# Two bends, one factor

Slow-sweep model of the trap-loaded channel, 300 K: thin undoped layer, traps in equilibrium, $D=10^{12}$ per cm² per eV, uniform across a 1.1 eV gap and ending sharply at the band edge. Above the edge, a constant band density $D_b=10^{14}$ in the same units. Round model values, no particular device.

The dashed green curve leaves its plateau in the same stretch of $\psi$ where the dark red one leaves its straight line. I expected both to notice the band edge at 0.55 V. But the bends also look equally deep on the log scale. Are they?

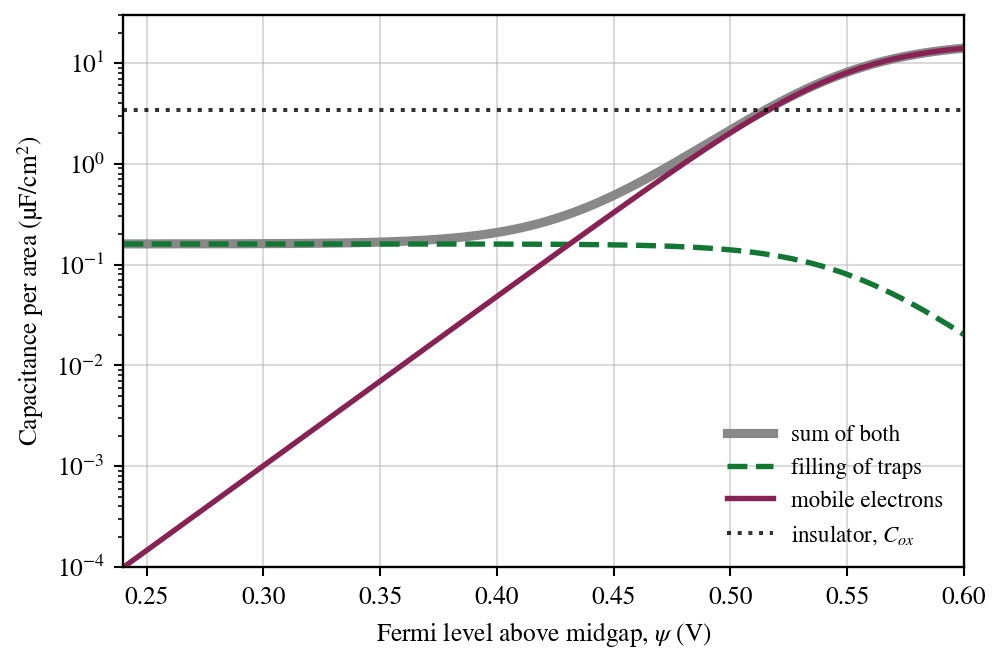

Quick sum at the right border, $\psi=0.60$ V.

- **Dark red:** the straight part passes through $10^{-3}$ µF/cm² at 0.30 V and climbs one decade per 59.5 mV. Extended by 0.30 V, that is 5.04 decades, so it would reach about 110. The curve is at 14. Shortfall: a factor of 7.9.
- **Green:** plateau 0.16, end value 0.02. Shortfall: a factor of 8.

Same factor, within reading error. So what do they share?

Raising $\psi$ slides the Fermi step $f(\varepsilon)$ rigidly upward. The states being filled lie under the window $-\partial f/\partial\varepsilon$, a peak of unit area a few $kT$ wide. While the window lies inside the gap, it sees only traps, hence the plateau. At the band edge it is cut in two: the area $f_e$ above the edge falls on band states, and $1-f_e$ below it still falls on traps, where $f_e$ is the occupation at the edge. So

$$C_{trap}=qD\,(1-f_e),\qquad C_{mob}=qD_b\,f_e .$$

And since $f_e=(1-f_e)\,e^{(\psi-0.55\,\mathrm{V})/\phi_T}$, with $\phi_T=kT/q=25.85$ mV, the dark red curve is its own exponential times $1-f_e$: exactly the factor that pulls green down. The bends match at every $\psi$, not just at the border. The grey curve is then the density of states, times $q$, seen through the thermal window: a sharp step from $D$ to $D_b$, blurred.

One more test. The ratio of the two capacitances must stay purely exponential, even through the bends. They should therefore be equal at

$$\phi_T\ln\frac{D_b}{D}=25.85\ \text{mV}\times\ln 100=119\ \text{mV}$$

below the edge. Going left from 0.55 V by that much on the axis lands on the crossing.

There, only about 1 % of the window hangs over the edge, but it hangs over a density a hundred times larger. Green is still practically flat, while grey is already at twice its height. A swing read at this point and blamed on traps alone would give about double the true $D$. For the trap density, stay well to the left, where grey and green lie on top of each other.